# Why does a MOSFET in unclamped inductive switching absorb more than ½LI₀²?

**Question.** I am working out a single-pulse avalanche test for a SiC MOSFET rated at 1.2 kV. The drain is fed from an 800 V supply through an inductor of 0.2 mH, with no freewheeling diode. I turn the gate off when the current is 20 A, and the device then avalanches at 1600 V while the supply stays in the loop. The inductor holds $\tfrac12 LI_0^2$ at turn-off, but the formula I have for the avalanche energy carries an additional factor $V_{av}/(V_{av}-V_{dd})$. Where does the extra energy come from, and how long does the avalanche last?

---

**Answer.** The extra energy comes from the supply. It keeps driving current in its forward direction until the inductor current reaches zero, so it delivers energy throughout the avalanche. The results are

$$
E_{av}=\frac12 LI_0^2\,\frac{V_{av}}{V_{av}-V_{dd}},\qquad
t_{av}=\frac{LI_0}{V_{av}-V_{dd}} .
$$

## Premises and signs

The current $i$ is positive when it leaves the positive supply terminal, passes through the inductor and enters the drain. The voltage $v$ is that of the drain relative to the source. The model rests on these premises:

1. The supply voltage $V_{dd}>0$ and the inductance $L$ are constant. Supply, inductor and MOSFET form one series loop.
2. The channel turns off instantaneously at $t=0$, when $i=I_0>0$. From then on the device current is avalanche current.
3. During avalanche $v=V_{av}$, a constant with $V_{av}>V_{dd}$.
4. Device and stray capacitances are zero. The drain voltage therefore steps to $V_{av}$ at $t=0$, and no current flows after the avalanche has ended.
5. The loop has no series resistance. This premise is relaxed further down.

## Current and duration

Kirchhoff's voltage law around the loop reads

$$
V_{dd}=L\frac{di}{dt}+v .
$$

Setting $v=V_{av}$ gives

$$
\frac{di}{dt}=-\frac{V_{av}-V_{dd}}{L}.
$$

The right-hand side is a negative constant, because $V_{av}>V_{dd}$. Integrating from $i(0)=I_0$ yields a straight ramp:

$$
i(t)=I_0-\frac{V_{av}-V_{dd}}{L}\,t .
$$

The avalanche ends when $i=0$. Solving for that instant gives

$$
t_{av}=\frac{LI_0}{V_{av}-V_{dd}} .
$$

After this the device blocks. With $i=0$ and $di/dt=0$, the loop equation gives $v=V_{dd}$, which is below $V_{av}$, so the avalanche does not restart.

The difference $V_{av}-V_{dd}$ appears because it is the reverse voltage across the inductor. The device itself has the full $V_{av}$ across it, and this sets its power.

## Energy absorbed by the device

The instantaneous power entering the MOSFET is $V_{av}\,i(t)$. Its time integral is

$$
E_{av}=V_{av}\int_0^{t_{av}} i(t)\,dt .
$$

The current is a triangle of height $I_0$ and base $t_{av}$, so the charge passed is

$$
Q=\int_0^{t_{av}}i\,dt=\frac12 I_0t_{av}
=\frac{LI_0^2}{2(V_{av}-V_{dd})}.
$$

Multiplying by $V_{av}$ gives the stated energy,

$$
E_{av}=V_{av}Q=\frac12 LI_0^2\,\frac{V_{av}}{V_{av}-V_{dd}} .
$$

The energy does not arrive uniformly in time. Integrating the power up to an intermediate time $t\le t_{av}$ gives

$$
W(t)=V_{av}\left(I_0t-\frac{V_{av}-V_{dd}}{2L}t^2\right)
=E_{av}\left[1-\left(1-\frac{t}{t_{av}}\right)^2\right].
$$

At $t=t_{av}/2$ the device has therefore absorbed three quarters of the total.

## Where the extra energy comes from

During avalanche the supply delivers

$$
E_{dd}=V_{dd}Q=\frac12LI_0^2\,\frac{V_{dd}}{V_{av}-V_{dd}} .
$$

The inductor gives up all its stored energy, $E_L=\tfrac12LI_0^2$, since its final current is zero. Adding the two contributions,

$$
E_L+E_{dd}
=\frac12LI_0^2\left(1+\frac{V_{dd}}{V_{av}-V_{dd}}\right)
=\frac12LI_0^2\,\frac{V_{av}}{V_{av}-V_{dd}}
=E_{av}.
$$

This closes the energy balance. The ratio of the supply's share to the inductor's share is

$$
\frac{E_{dd}}{E_L}=\frac{V_{dd}}{V_{av}-V_{dd}} .
$$

If the supply is instead removed from the loop at turn-off and replaced by a short circuit, then $V_{dd}=0$ in the avalanche equations. The energy becomes $\tfrac12LI_0^2$, and the duration becomes $LI_0/V_{av}$.

The supply voltage $V_{dd}$ is varied in the plot, which shows the absorbed energy and its two contributions for fixed $V_{av}=$ 1600 V, $L=$ 0.200 mH and $I_0=$ 20 A. The inductor's share stays constant, while the supply's share grows from zero ever more steeply as $V_{dd}$ increases. The two shares are equal at $V_{dd}=V_{av}/2$, and above this voltage the supply contributes more than the inductor.

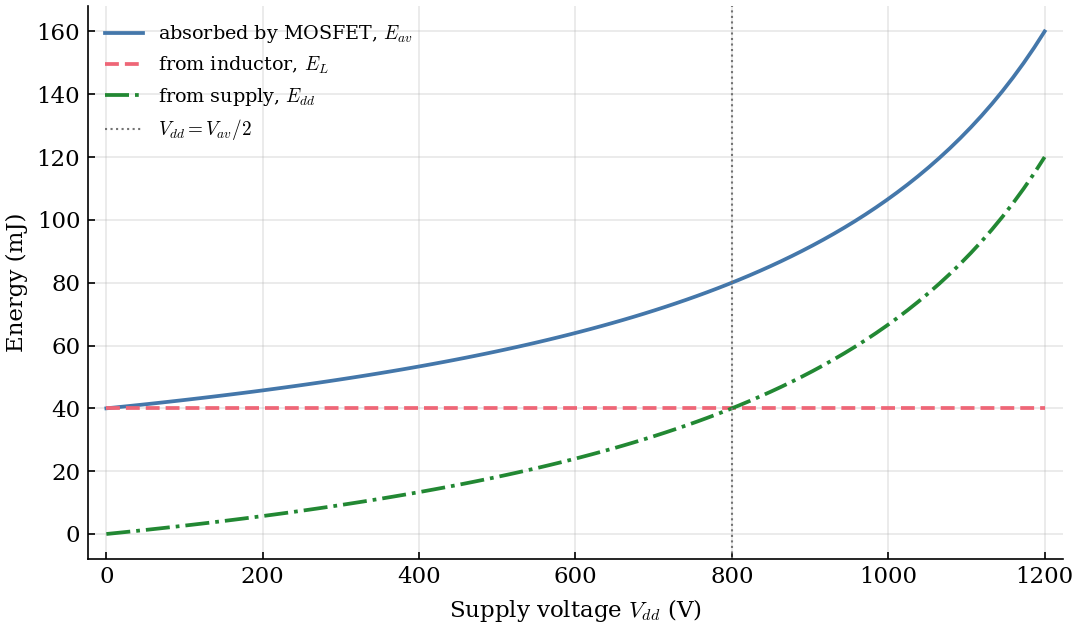

The balance can also be drawn over the whole pulse. Suppose the inductor was charged from zero current through the MOSFET with zero on-state voltage. The charging ramp has slope $V_{dd}/L$ and lasts $t_{on}=LI_0/V_{dd}$. During it the supply delivers $V_{dd}I_0t_{on}/2=\tfrac12LI_0^2$, which is the energy stored at turn-off. Over charging and avalanche together, the supply has then delivered $E_L+E_{dd}=E_{av}$.

## If the avalanche voltage varies

Now replace premise 3 by a weaker one: the voltage may change during the pulse, but stays within

$$
V_1\le v\le V_2,\qquad V_1>V_{dd}.
$$

The loop equation gives $di/dt=-(v-V_{dd})/L<0$. The current falls strictly, so it passes each value between $I_0$ and zero once. This permits a change of integration variable from time to current:

$$
dt=-\frac{L\,di}{v-V_{dd}},\qquad
E_{av}=L\int_0^{I_0}\frac{v}{v-V_{dd}}\,i\,di .
$$

Here $v$ is the voltage at the moment when the current equals $i$. The minus sign has been used to exchange the integration limits.

The voltage factor can be written as

$$
\frac{v}{v-V_{dd}}=1+\frac{V_{dd}}{v-V_{dd}},
$$

which decreases as $v$ rises. Replacing $v$ by its two bounds therefore encloses the energy:

$$
\frac12LI_0^2\frac{V_2}{V_2-V_{dd}}
\le E_{av}\le
\frac12LI_0^2\frac{V_1}{V_1-V_{dd}} .
$$

At fixed $L$, $I_0$ and $V_{dd}$, a higher avalanche voltage thus means less absorbed energy. The power at a given current is higher, but the shorter duration outweighs it. For constant $v=V_{av}$ the two bounds coincide and return the original formula.

## If the loop has resistance

Restore the constant avalanche voltage and add a constant series resistance $R>0$ outside the MOSFET. With $\Delta V=V_{av}-V_{dd}$, the loop equation becomes

$$
L\frac{di}{dt}=-\Delta V-Ri .
$$

The solution with $i(0)=I_0$ is

$$
i(t)=\left(I_0+\frac{\Delta V}{R}\right)e^{-Rt/L}-\frac{\Delta V}{R}.
$$

Setting this to zero gives the duration

$$
t_R=\frac LR\ln\left(1+\frac{RI_0}{\Delta V}\right).
$$

To find the charge $Q_R$, integrate the loop equation from $0$ to $t_R$. The left side gives $-LI_0$ and the right side gives $-\Delta V\,t_R-RQ_R$. Hence

$$
Q_R=\frac{LI_0-\Delta V\,t_R}{R}.
$$

The device energy is $E_R=V_{av}Q_R$. Define $x=RI_0/\Delta V$, the ratio of the initial resistive drop to the reverse voltage $\Delta V$. Substituting $t_R$ and dividing by the resistance-free energy gives

$$
\frac{E_R}{E_{av}}=\frac{2\,[x-\ln(1+x)]}{x^2}.
$$

This ratio is below 1 for every $x>0$, because

$$
x-\ln(1+x)=\int_0^x\frac{s}{1+s}\,ds<\int_0^x s\,ds=\frac{x^2}{2}.
$$

Expanding the logarithm for small $x$ gives $E_R/E_{av}=1-\tfrac23x+O(x^2)$. The resistance-free formula is recovered as $R\to0$, and for $R>0$ it is an upper bound at the same $I_0$, $L$, $V_{av}$ and $V_{dd}$.

## Numbers for your test

Your conditions are $V_{av}=$ 1600 V, $V_{dd}=$ 800 V, $L=$ 0.2 mH and $I_0=$ 20 A. The reverse voltage across the inductor is 800 V, so the avalanche lasts

$t_{av}=LI_0/(V_{av}-V_{dd})=$ 5 µs.

The charge passed is $Q=I_0t_{av}/2=$ 50 µC. The energy budget under premises 1–5 is:

| Contribution | Expression | Energy |
|---|---|---:|
| Released by the inductor | $\tfrac12LI_0^2$ | 40 mJ |
| Delivered by the supply during avalanche | $V_{dd}Q$ | 40 mJ |
| **Absorbed by the MOSFET** | $V_{av}Q$ | **80 mJ** |

The two sources contribute equally because $V_{av}=2V_{dd}$ here. The MOSFET therefore absorbs twice the energy stored in the inductor at turn-off. Its power starts at $V_{av}I_0=$ 32 kW and falls linearly to zero.

With an assumed loop resistance of 0.5 Ω, the resistance parameter is $x=$ 0.0125. The absorbed energy becomes 79.34 mJ, a reduction of 0.83 % from the resistance-free result.